# Appendix: Linear-parabolic consumption of silicon nitride beneath a growing fluorosilicate layer

## Model and result

A planar Si₃N₄ film is exposed to the downstream products of an NF₃/NH₃ plasma. In the model these products supply HF and NH₃, which turn the film into ammonium fluorosilicate according to

$$\mathrm{Si_3N_4 + 18\,HF + 2\,NH_3 \longrightarrow 3\,(NH_4)_2SiF_6}.$$

The salt stays on the film, so later HF has to cross it. Ammonia is taken to be in surplus at the reaction interface, so that HF alone sets the rate. The symbols are:

- $x(t)$, the thickness of nitride consumed, with $x(0)=0$ for a bare film;
- $W$, the film volume per Si₃N₄ formula unit;
- $\nu$, the number of HF molecules consumed per formula unit, here $\nu=18$;
- $\alpha$, the salt thickness formed per thickness of nitride consumed, so that the salt has thickness $s=\alpha x$;
- $C$, the number of dissolved HF molecules per volume of salt at its outer surface, held constant;
- $D$, the diffusivity of HF in the salt;
- $k$, the interface speed, defined so that the reaction consumes $k c_s$ HF molecules per area and time when the concentration at the salt/nitride interface is $c_s$.

If $V$ is the salt volume per (NH₄)₂SiF₆ unit, the reaction equation gives $\alpha=3\,V/W$ for a dense layer that grows at fixed area. The result to be derived is

$$\boxed{\;\frac{x}{k}+\frac{\alpha x^2}{2D}=\frac{W C\,t}{\nu}\;}$$

It holds when the dissolved HF in the salt is dilute compared with the HF that was consumed to make the salt. One volume of salt comes from $1/\alpha$ volumes of nitride and has therefore consumed $\nu/(\alpha W)$ HF molecules. The ratio that measures dilution is

$$\varepsilon=\frac{\alpha W C}{\nu}.$$

Both derivations use one kinetic statement. Each formula unit removed takes $\nu$ molecules and frees a volume $W$, hence

$$\frac{dx}{dt}=\frac{W}{\nu}\,k c_s. \tag{1}$$

## First derivation: two resistances in series

**Flux.** Suppose that at each instant the HF profile in the salt is the steady one for the present thickness $s$. A steady profile without sources is linear, so the flux towards the nitride is $D(C-c_s)/s$. With no accumulation, this flux equals the consumption at the interface:

$$\frac{D\,(C-c_s)}{s}=k c_s .$$

Solving for the interface concentration gives

$$c_s=\frac{C}{1+ks/D},$$

and the flux is

$$J=k c_s=\frac{C}{\dfrac1k+\dfrac{s}{D}} .$$

The concentration $C$ drives the flux through two resistances in series, $1/k$ for the reaction and $s/D$ for the layer.

**Growth law.** Insert $s=\alpha x$ and equation (1):

$$\frac{dx}{dt}=\frac{WC}{\nu}\,\frac{1}{\dfrac1k+\dfrac{\alpha x}{D}} .$$

The variables separate,

$$\left(\frac1k+\frac{\alpha x}{D}\right)dx=\frac{WC}{\nu}\,dt ,$$

and integration from $x=0$ at $t=0$ yields

$$\frac{x}{k}+\frac{\alpha x^2}{2D}=\frac{WCt}{\nu},$$

which is the stated result.

**Explicit form.** This is a quadratic equation in $x$. Its non-negative root is

$$x(t)=\frac{D}{\alpha k}\left[\sqrt{1+\frac{2\alpha k^2WC\,t}{\nu D}}-1\right].$$

For short times the root expands to $x\simeq kWCt/\nu$, which is linear in time and independent of $D$. For long times it tends to $x\simeq\sqrt{2DWCt/(\alpha\nu)}$, which is parabolic and independent of $k$. The two terms on the left of the law are equal at

$$x_c=\frac{2D}{\alpha k}.$$

**Numbers for a model layer.** All material parameters here are assumed: $W=0.075$ nm³, $V=0.15$ nm³, $C=0.1$ nm⁻³, $D=10000$ nm²/s and $k=500$ nm/s. They give $\alpha=6$ and $x_c=6.67$ nm. After an exposure of 60 s the model has consumed 6.38 nm of nitride beneath 38.3 nm of salt. The consumption rate has fallen from 0.208 nm/s on the bare film to 0.0715 nm/s.

Exposure time $t$ is varied in the figure, which shows the consumed thickness $x$ on logarithmic axes, with $W$, $V$, $C$, $D$ and $k$ held at the values assumed above. The full law follows the linear limit at short times and approaches the parabolic limit at long times, staying below both. The two limits cross at the thickness $x_c=6.67$ nm.

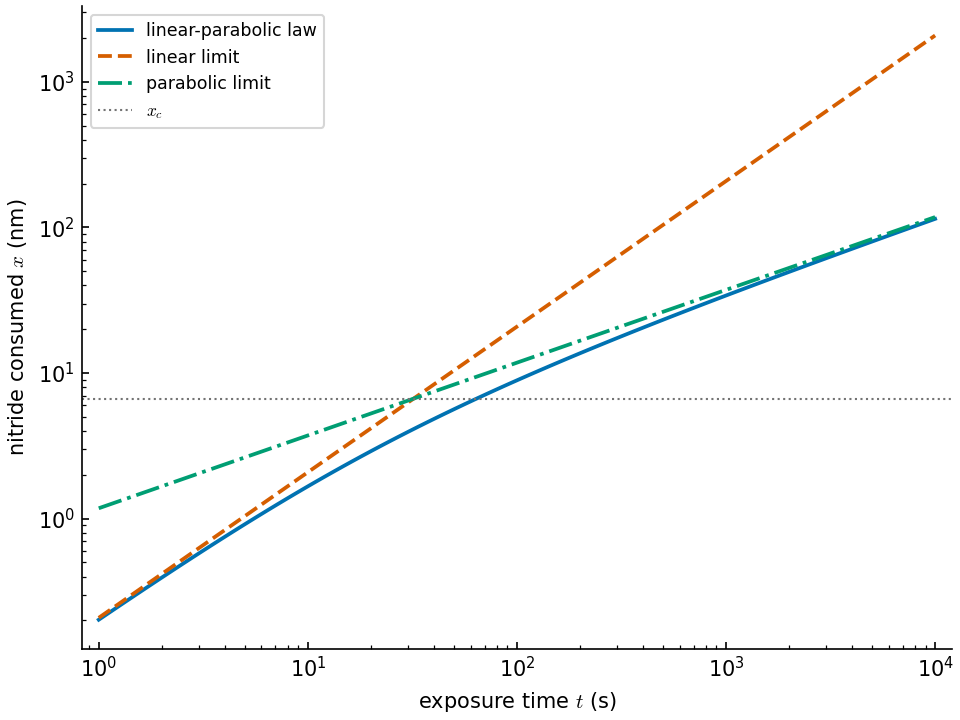

## Second derivation: first moment of the time-dependent diffusion problem

This route assumes no shape for the profile. It keeps the full diffusion equation with its moving boundary and extracts the growth law from a weighted balance.

**Equations.** Let $y$ be the depth below the outer salt surface, measured in the frame in which the salt is at rest. New salt forms at the nitride, so the interface lies at $y=s(t)=\alpha x(t)$ and moves away from the outer surface. The concentration $c(y,t)$ obeys

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial y^2},\qquad 0<y<s(t),\qquad c(0,t)=C .$$

HF arriving at the interface is either consumed or left dissolved in the newly formed salt. With $c_s=c(s,t)$ and $\dot s=ds/dt$, conservation requires

$$-D\left.\frac{\partial c}{\partial y}\right|_{s}=k c_s+\dot s\,c_s . \tag{2}$$

**Moment balance.** Define

$$M(t)=\int_0^{s(t)}y\,c(y,t)\,dy .$$

Differentiating, with the contribution of the moving limit included, gives

$$\frac{dM}{dt}=s\dot s\,c_s+D\int_0^{s}y\,\frac{\partial^2c}{\partial y^2}\,dy .$$

Two integrations by parts evaluate the integral:

$$\int_0^{s}y\,\frac{\partial^2c}{\partial y^2}\,dy=s\left.\frac{\partial c}{\partial y}\right|_s-c_s+C .$$

Equation (2) replaces the gradient. The two terms containing $s\dot s\,c_s$ cancel, leaving

$$\frac{dM}{dt}=DC-(D+ks)\,c_s .$$

The weight $y$ has removed the unknown flux at the outer surface. Equation (1) now gives $c_s=\nu\dot x/(Wk)$, and with $s=\alpha x$

$$\frac{dM}{dt}=DC-\frac{\nu}{W}\left(\frac Dk+\alpha x\right)\frac{dx}{dt}.$$

Every term is a time derivative. A bare film has $x(0)=0$ and $M(0)=0$, so integration and division by $DC$ give

$$t=t_0(x)+\frac{M}{DC},\qquad t_0(x)=\frac{\nu}{WC}\left(\frac xk+\frac{\alpha x^2}{2D}\right). \tag{3}$$

Here $t_0(x)$ is the time that the linear-parabolic law assigns to the consumed thickness $x$. The remaining term is the delay caused by filling the salt with dissolved HF.

**Bound on the delay.** A concentration is non-negative, so $M\ge0$. By the maximum principle for the diffusion equation, the largest value of $c$ is attained at one of the two boundaries. It cannot be a positive value at $y=s$, because equation (2) makes $c$ fall towards that boundary whenever $c_s>0$. Hence $c\le C$, and

$$0\le\frac{M}{DC}\le\frac{1}{D}\int_0^s y\,dy=\frac{s^2}{2D}=\varepsilon\,\frac{\nu}{WC}\,\frac{\alpha x^2}{2D}\le\varepsilon\,t_0(x).$$

Together with equation (3) this brackets the time needed to consume a thickness $x$:

$$t_0(x)\le t\le(1+\varepsilon)\,t_0(x).$$

As $\varepsilon\to0$ the two bounds meet, $t=t_0(x)$, and the linear-parabolic law follows.

For the model layer $\varepsilon=0.00250$. At the consumed thickness of 6.38 nm the delay is at most $s^2/(2D)=0.073$ s, against $t_0=60$ s.

**Check in a solvable case.** Let $k\to\infty$, so that $c_s\to0$ while $kc_s$ stays finite. The diffusion equation and its boundary values are then satisfied by

$$c=C\left[1-\frac{\operatorname{erf}\!\big(y/(2\sqrt{Dt})\big)}{\operatorname{erf}\lambda}\right],\qquad s=2\lambda\sqrt{Dt}.$$

By equation (1), the flux at the interface must equal $\nu\dot s/(\alpha W)$. This fixes the constant $\lambda$ through

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon .$$

For small $\lambda$ the left side is $2\lambda^2+\tfrac43\lambda^4+\dots$. To leading order $2\lambda^2=\varepsilon$, hence $s^2=2\varepsilon Dt$ and

$$x^2=\frac{2DWCt}{\alpha\nu},$$

the parabolic limit of the law. The next term gives $t/t_0-1=\varepsilon/(2\lambda^2)-1\simeq\varepsilon/3$, which lies inside the bracket. With the assumed values of $\alpha$, $W$ and $C$, the numerical root for $\lambda$ gives $t/t_0-1=8.3 \times 10^{-4}$.

## What each route assumes

**Premises shared by both routes**

- The film is planar, and the salt is a uniform layer that neither sublimes nor cracks during the exposure.
- $C$, $D$, $k$, $W$, $\nu$ and $\alpha$ are constant, which includes a constant temperature and a constant gas supply.
- HF moves through the salt by Fickian diffusion and is consumed at the nitride interface alone.
- The interface reaction is of first order in dissolved HF, with ammonia in surplus.
- The film is bare at $t=0$.

**First route.** It assumes in addition that the profile is steady at every instant, and that the HF left dissolved in new salt can be dropped from the interface balance. These premises turn the problem into an ordinary differential equation. The route itself gives no measure of the error they introduce.

**Second route.** It assumes neither a steady profile nor an empty new layer. It needs the time-dependent diffusion equation, the interface balance (2) with its storage term, and a concentration that is non-negative and smooth enough for the integrations by parts and the maximum principle. Diluteness enters at the last step, as the limit $\varepsilon\to0$. Before that limit, the route bounds the relative delay by $\varepsilon$ and so supplies the error estimate that the first route lacks.